# Site-energy contrast for a double-stop filter

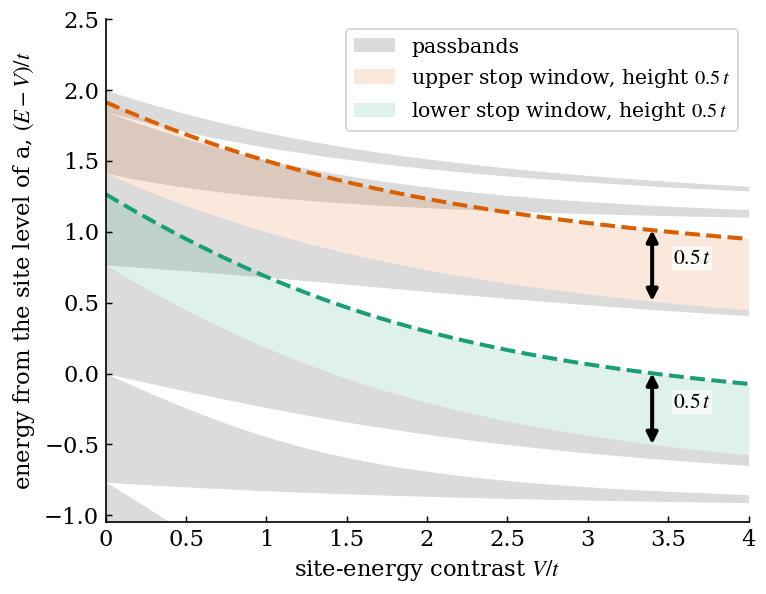

**Figure 1.** Passbands (grey) of a tight-binding chain with the eight-site cell *abaababa* repeated periodically, from diagonalization of the Bloch matrix. Site energies are $V$ on *a* and $0$ on *b*; the nearest-neighbour hopping is $t$. Energies $E$ are measured from the *a* level, and only the upper part of the spectrum is shown. Each coloured window starts at the top of a passband and extends $0.5\,t$ upwards to its dashed line. Where a window overlaps grey above its starting edge, the chain transmits inside the intended stop range.

We seek a contrast $V/t$ that gives two stop windows, each at least $0.5\,t$ high, while keeping the passband between them as wide as possible. The lower window is the easier to open: its teal dashed line drops out of the grey band above it near $V/t=1$. The upper window sets the design value. This is the contrast at which the orange dashed line leaves the second-highest passband through its lower edge; to the right of that crossing, both windows are clear. The best choice lies just beyond it, because further contrast buys little stop width at a high price in transmission. Between the crossing and $V/t=4$, the upper gap grows from $0.5\,t$ to about $0.65\,t$, whereas the passband between the two windows shrinks from about $0.1\,t$ to about $0.04\,t$. A gain of some 30% in the gap thus costs more than half of the useful band.

The different demands of the two windows follow from the surroundings of the *a* sites. In the repeated cell, these form two pairs and one single site, separated by *b* sites. At large contrast, the pairs supply levels near $\pm t$ and the single site a level near $0$, so both gaps approach $t$. The leading corrections have opposite signs. The single site has a *b* neighbour on each side and is pushed up by about $2t^2/V$. A pair state, with half its weight on each site and one *b* neighbour per site, rises by only about $t^2/V$ on average; the *b* site shared by the two pairs couples them and splits each pair level by $\pm t^2/(2V)$, giving two passbands. The separations between the middle level and the nearest pair levels are therefore roughly $t-3t^2/(2V)$ above and $t+t^2/(2V)$ below, before the finite bandwidths are subtracted. These expressions explain the ordering of the gaps, but at the moderate contrast of the design point the value should be taken from the computed edges. They also show where the design stops working: an upper stop window approaching $t$ in height would require a very large contrast, and the passband beneath it would be correspondingly thin.